\section{The heat-loss limit of a planar flame in a tube}

A flame in a narrow exhaust tube heats the wall. The heat loss lowers the temperature of its reaction zone, the lower temperature slows the flame, and the slower flame loses more heat per unit mass of gas. At high activation energy this feedback ends steady planar burning at a finite loss. With $u=S/S_{\mathrm{ad}}$, the ratio of the burning speed to the adiabatic speed, and a scaled loss $h$ defined below,
\begin{equation}
u^2\ln\frac{1}{u^2}=h,\qquad h_{\max}=\frac1e .
\label{eq:main}
\end{equation}

The Lewis number $\mathrm{Le}$ is the thermal diffusivity of the mixture divided by the diffusivity of the fuel. It is absent from \eqref{eq:main}, yet it enters $S_{\mathrm{ad}}$ and therefore $h$. The error treated here is to calculate $h$ for lean hydrogen as though $\mathrm{Le}=1$.

\section{Model and conventions}

The flame is steady and planar in a frame that moves with it. Gas enters from $x=-\infty$ at temperature $T_u$, density $\rho_u$ and speed $S$. The wall stays at $T_u$. Gas properties and velocity are uniform over the cross-section. Lean hydrogen burns in one irreversible step of first order in the fuel, and the oxygen excess is absorbed in the rate constant. The heat capacity $c_p$, the conductivity $\lambda$ and the product $\rho D$ of density and fuel diffusivity are constant. Thermal diffusion of the fuel and radiation are left out of the model.

For a tube of bore $d$ the wall heat flux is $\mathrm{Nu}\,\lambda(T-T_u)/d$, with a constant Nusselt number $\mathrm{Nu}$. The wall area per gas volume is $4/d$. The balances of energy and fuel mass fraction $Y$ are
\begin{align}
\rho_uSc_p\frac{dT}{dx}&=\lambda\frac{d^2T}{dx^2}+Q\omega-\frac{4\,\mathrm{Nu}\,\lambda}{d^2}(T-T_u),\\
\rho_uS\frac{dY}{dx}&=\rho D\frac{d^2Y}{dx^2}-\omega,\qquad
\omega=\rho YB\,e^{-E/(R_gT)} .
\end{align}
Here $Q$ is the heat released per mass of fuel, $E$ the molar activation energy and $R_g$ the gas constant. The adiabatic temperature is $T_{\mathrm{ad}}=T_u+QY_u/c_p$.

Let $\alpha=\lambda/(\rho_uc_p)$ and $\ell=\alpha/S_{\mathrm{ad}}$, where $S_{\mathrm{ad}}$ is still to be found. Define
\begin{equation}
\xi=\frac{x}{\ell},\quad
\theta=\frac{T-T_u}{T_{\mathrm{ad}}-T_u},\quad
y=\frac{Y}{Y_u},\quad
\beta=\frac{E(T_{\mathrm{ad}}-T_u)}{R_gT_{\mathrm{ad}}^2},\quad
\kappa=\frac{4\,\mathrm{Nu}\,\ell^2}{d^2}.
\end{equation}
With primes for derivatives in $\xi$, the balances become
\begin{equation}
u\theta'=\theta''+\Omega-\kappa\theta,\qquad
uy'=\frac{1}{\mathrm{Le}}y''-\Omega .
\label{eq:scaled}
\end{equation}

The reaction is confined to a thin zone near $\xi=0$, where $1-\theta$ is of order $1/\beta$. There the Arrhenius exponent can be linearised about $T_{\mathrm{ad}}$. For an ideal gas of constant mean molar mass, the density in the zone is $\rho_uT_u/T_{\mathrm{ad}}$ at leading order. Hence
\begin{equation}
\Omega=\Lambda y\,e^{-\beta(1-\theta)},\qquad
\Lambda=\frac{T_u}{T_{\mathrm{ad}}}\frac{k_b\alpha}{S_{\mathrm{ad}}^2},\qquad
k_b=B\,e^{-E/(R_gT_{\mathrm{ad}})} .
\label{eq:rate}
\end{equation}
The limit taken throughout is $\beta\to\infty$ with $\mathrm{Le}$, $u$ and the product $\beta\kappa$ fixed.

The model tube has a bore of 7 mm and an inlet temperature of 300 K. The assumed mixture parameters are $T_{\mathrm{ad}}=1200$ K, $E=130$ kJ/mol, $\alpha=30$ mm$^2$/s, $k_b=200$ ms$^{-1}$ and $\mathrm{Le}=0.3$. The Nusselt number is assumed to be 4. These inputs give $\beta=9.77$. All numerical results below belong to this model and use the leading-order formulas.

\section{The heat balance}

This part holds for any fixed $\mathrm{Le}$. Add the two equations in \eqref{eq:scaled}, so that the reaction term cancels, and integrate from the cold gas to a point just behind the reaction zone. The fuel is consumed there, so $y=0$. With $\theta_f$ for the temperature at that point,
\begin{equation}
u(\theta_f-1)=\theta'(0^+)-\kappa\int_{-\infty}^{0}\theta\,d\xi .
\label{eq:balance}
\end{equation}

Since $\kappa$ is of order $1/\beta$, the right-hand side needs the profiles at leading order:
\begin{itemize}
\item Ahead of the zone, $u\theta'=\theta''$ gives $\theta=e^{u\xi}$, and the integral is $1/u$.
\item Behind the zone, the bounded solution varies slowly. It satisfies $u\theta'=-\kappa\theta$ at leading order, so $\theta'(0^+)=-\kappa/u$.
\end{itemize}
The two contributions are equal, and
\begin{equation}
1-\theta_f=\frac{2\kappa}{u^2}.
\label{eq:thetaf}
\end{equation}
Half of the temperature deficit comes from heat lost by the preheat zone. The other half comes from heat conducted backwards into the cooling burned gas.

\section{A wrong attempt}

\textbf{This attempt is wrong. Its results must not be used.}

Inside the thin reaction zone, diffusion balances reaction. The attempt takes fuel and temperature to be mirror images of each other:
\begin{equation}
y=\theta_f-\theta\qquad\text{(wrong for this mixture)}.
\label{eq:wrong}
\end{equation}
Multiply $\theta''=-\Omega$ by $\theta'$ and integrate across the zone. On its cold side $\theta'=u$, and on its hot side $\theta'=0$ at leading order. This gives
\begin{equation}
\frac{u^2}{2}=\Lambda\int_{-\infty}^{\theta_f}(\theta_f-\theta)e^{-\beta(1-\theta)}\,d\theta
=\frac{\Lambda}{\beta^2}e^{-\beta(1-\theta_f)} .
\end{equation}
The adiabatic flame has $u=1$ and $\theta_f=1$, so the attempt finds $\Lambda=\beta^2/2$. Equation \eqref{eq:rate} then yields the speed and length
\begin{equation}
S_1=\frac1\beta\sqrt{2\frac{T_u}{T_{\mathrm{ad}}}k_b\alpha},\qquad
\ell_1=\frac{\alpha}{S_1}.
\label{eq:S1}
\end{equation}
With the heat balance, the attempt obtains a loss $h_1=8\beta\,\mathrm{Nu}\,\ell_1^2/d^2$ and sets its limit at $1/e$. The critical bore would be
\begin{equation}
d_1=\ell_1\sqrt{8e\beta\,\mathrm{Nu}} .
\end{equation}

The inputs give $S_1=177$ mm/s and $d_1=4.93$ mm. In the 7 mm tube the attempt finds $h_1=0.183$, below $1/e=0.368$. It concludes that a steady planar flame exists and, on the branch that joins the adiabatic flame as $h_1\to0$, burns at 158 mm/s. \textbf{This conclusion is wrong.}

\section{The symptom: fuel from nowhere}

A fuel balance exposes the error. In scaled units the cold gas brings in a fuel flux $u$. All of it must reach the reaction zone, because none reacts earlier.

Now use the attempt's own profile \eqref{eq:wrong}. On the cold side of the zone $\theta'=u$, so $y'=-u$. Convection carries no fuel into the zone at leading order, since $y$ is small there. The diffusive flux towards the zone is
\begin{equation}
-\frac{1}{\mathrm{Le}}y'=\frac{u}{\mathrm{Le}} .
\end{equation}
The zone thus receives $1/\mathrm{Le}=3.33$ times the fuel fed to the flame. The heat balance gives a second view of the same contradiction: the heat flux $\theta'=u$ leaving the zone accounts for a fuel flux $u$, not $u/\mathrm{Le}$.

\section{The faulty line}

The faulty line is \eqref{eq:wrong}. In the reaction zone $\theta''$ and $\Omega$ are of order $\beta$, while the convective terms are of order one and the loss term is of order $1/\beta$. At leading order, \eqref{eq:scaled} therefore reduces to
\begin{equation}
\theta''=-\Omega,\qquad \frac{1}{\mathrm{Le}}y''=\Omega .
\end{equation}
Their sum is $(\theta+y/\mathrm{Le})''=0$. On the hot side both gradients vanish at leading order, $y=0$ and $\theta=\theta_f$. Two integrations give the correct line,
\begin{equation}
y=\mathrm{Le}\,(\theta_f-\theta).
\label{eq:right}
\end{equation}
It agrees with \eqref{eq:wrong} at $\mathrm{Le}=1$. For $\mathrm{Le}<1$, a smaller fuel gradient suffices to carry the same flux, so less fuel is present at each temperature within the zone. The fuel flux is now $-y'/\mathrm{Le}=u$, and the balance closes.

\section{The mended derivation}

\subsection{Burning speed}

Insert \eqref{eq:right} in the rate and repeat the integration. With $s=\theta_f-\theta$,
\begin{equation}
\frac{u^2}{2}=\mathrm{Le}\,\Lambda\,e^{-\beta(1-\theta_f)}\int_0^\infty s\,e^{-\beta s}\,ds
=\frac{\mathrm{Le}\,\Lambda}{\beta^2}e^{-\beta(1-\theta_f)} .
\label{eq:speed}
\end{equation}
The adiabatic condition $u=\theta_f=1$ gives $\Lambda=\beta^2/(2\,\mathrm{Le})$. From \eqref{eq:rate},
\begin{equation}
S_{\mathrm{ad}}=\frac1\beta\sqrt{2\,\mathrm{Le}\,\frac{T_u}{T_{\mathrm{ad}}}k_b\alpha}
=\sqrt{\mathrm{Le}}\;S_1 .
\label{eq:Sad}
\end{equation}
This comparison holds $\alpha$, $k_b$, $\beta$ and the temperatures fixed. Substitution of $\Lambda$ in \eqref{eq:speed} leaves
\begin{equation}
u^2=e^{-\beta(1-\theta_f)} .
\label{eq:arrh}
\end{equation}

\subsection{Loss and limit}

Put the temperature deficit \eqref{eq:thetaf} into \eqref{eq:arrh} and take the logarithm:
\begin{equation}
u^2\ln\frac1{u^2}=h,\qquad
h=2\beta\kappa=\frac{8\beta\,\mathrm{Nu}}{d^2}\left(\frac{\alpha}{S_{\mathrm{ad}}}\right)^2 .
\label{eq:h}
\end{equation}
This is the result stated at the start. To find its limit, set $w=u^2$ and $f(w)=w\ln(1/w)$. The derivative $f'(w)=\ln(1/w)-1$ is positive below $w=1/e$ and negative above it. The largest value of $f$ is therefore $1/e$. For $0<h<1/e$ there are two steady solutions. They merge at $h=1/e$, and no steady planar solution exists above it.

At the merger $u=e^{-1/2}$. Equation \eqref{eq:arrh} then gives $\beta(1-\theta_f)=1$, or
\begin{equation}
T_{\mathrm{ad}}-T_f=\frac{R_gT_{\mathrm{ad}}^2}{E},
\end{equation}
where $T_f$ is the flame temperature. In the model this drop is 92.1 K.

\subsection{Where the Lewis number belongs}

By \eqref{eq:Sad}, $h=h_1/\mathrm{Le}$. Expressed through the loss $h_1$ of the unit-Lewis-number formula, the limit is
\begin{equation}
h_1=\frac{\mathrm{Le}}{e},
\end{equation}
and the critical bore is
\begin{equation}
d_c=\frac{\alpha}{S_{\mathrm{ad}}}\sqrt{8e\beta\,\mathrm{Nu}}=\frac{d_1}{\sqrt{\mathrm{Le}}} .
\end{equation}
There are two consistent routes to the limit:
\begin{itemize}
\item If the rate constant is known, calculate $S_{\mathrm{ad}}$ from \eqref{eq:Sad}, including $\mathrm{Le}$.
\item If $S_{\mathrm{ad}}$ of the adiabatic planar flame is already known, insert it directly in \eqref{eq:h}. A further factor $\mathrm{Le}$ would count the correction twice.
\end{itemize}

\section{Size of the error in the exhaust tube}

The corrected adiabatic speed is 97.1 mm/s. Table~\ref{tab:error} compares the two calculations for the 7 mm bore.

\begin{table}[h]
\centering
\caption{Model results for the lean hydrogen--air flame.}
\label{tab:error}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended \\
\hline
Adiabatic speed (mm/s) & 177 & 97.1 \\
Scaled loss & 0.183 & 0.609 \\
Critical bore (mm) & 4.93 & 9.01 \\
Steady planar flame & yes & no \\
\hline
\end{tabular}
\end{table}

The attempt overstates the adiabatic speed by 82.6\% and understates the critical bore by 45.2\%. The tube lies between the two critical bores, so the error reverses the answer.

Can any burning speed balance the heat loss in the 7 mm tube? The curve shows the loss $u^2\ln(1/u^2)$ of steady planar flames against $u$, and the horizontal lines mark the two calculated losses for this bore at $\mathrm{Le}=0.3$. The line of the wrong attempt cuts the curve twice, whereas the mended loss lies above its maximum of $1/e$ and meets no steady solution.

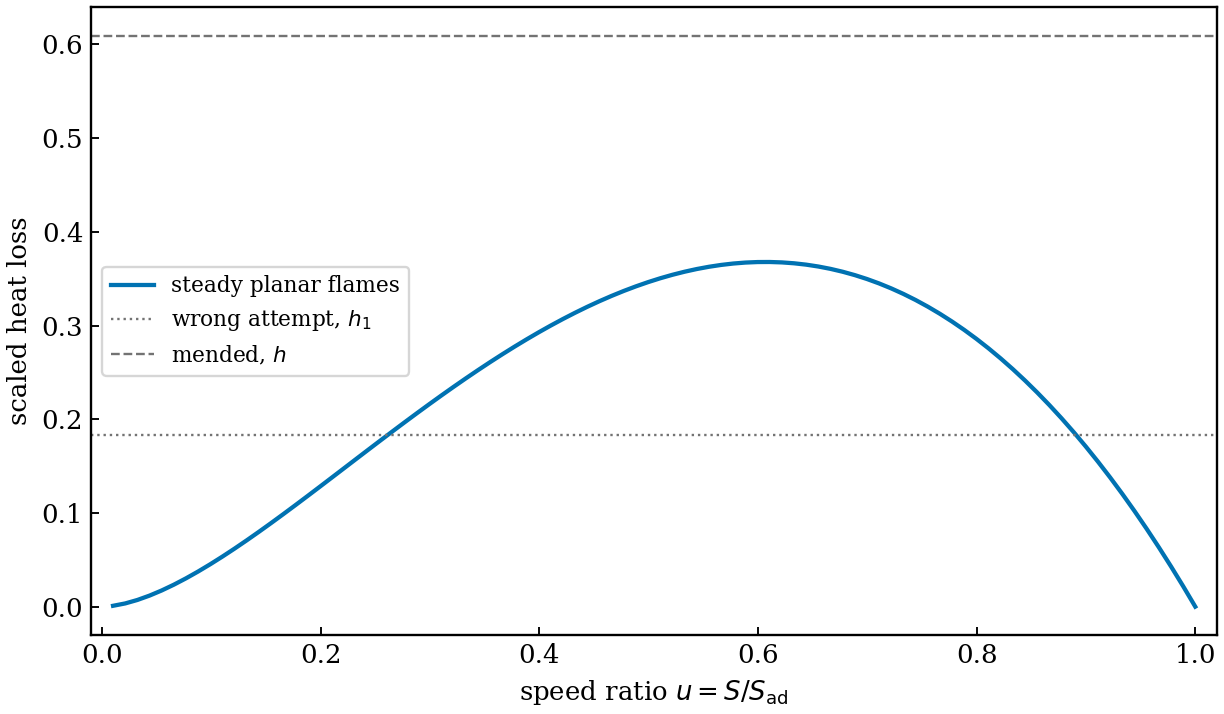

The same comparison can be made with speeds. Setting $h=1/e$ in \eqref{eq:h} gives the smallest adiabatic speed that permits a steady planar flame in a given bore:
\begin{equation}
S_{\min}=\frac{\alpha}{d}\sqrt{8e\beta\,\mathrm{Nu}} .
\end{equation}
For this tube it is 125 mm/s. The wrong speed exceeds this threshold, and the corrected speed falls short of it.

A wider tube shows the error where both calculations predict a flame. For a bore of 12 mm the corrected loss is $h=0.207$. On the branch that joins the adiabatic flame, the speed is 84.7 mm/s and the temperature drop $\ln(1/u^2)\,R_gT_{\mathrm{ad}}^2/E$ is 25.1 K. The wrong formula would give 171 mm/s and 6.12 K. It makes the flame too fast and its cooling too small.

\section{Why the planar limit is no safety clearance}

The word ``no'' in Table~\ref{tab:error} refers to steady planar flames. A simple curved flame shows why it cannot be extended to every flame at $\mathrm{Le}<1$.

Consider a stationary spherical reaction sheet of radius $a$ in unbounded gas at rest, without heat loss. Inside it $\theta=\theta_f$ and $y=0$. Outside it, steady diffusion gives
\begin{equation}
\theta=\theta_f\frac ar,\qquad y=1-\frac ar .
\end{equation}
The heat flux leaving the sheet must match the fuel flux reaching it:
\begin{equation}
\frac{\theta_f}{a}=\frac{1}{\mathrm{Le}\,a}
\quad\Longrightarrow\quad
\theta_f=\frac1{\mathrm{Le}} .
\end{equation}
For $\mathrm{Le}<1$ this sheet is hotter than $T_{\mathrm{ad}}$, whereas \eqref{eq:thetaf} makes the planar sheet with heat loss cooler than $T_{\mathrm{ad}}$. The planar heat balance therefore sets no bound on the temperature of a curved flame. The corrected bore $d_c$ is the limit of the planar model; it does not show that a narrower exhaust tube will stop a lean hydrogen flame, and it cannot replace dilution or inerting.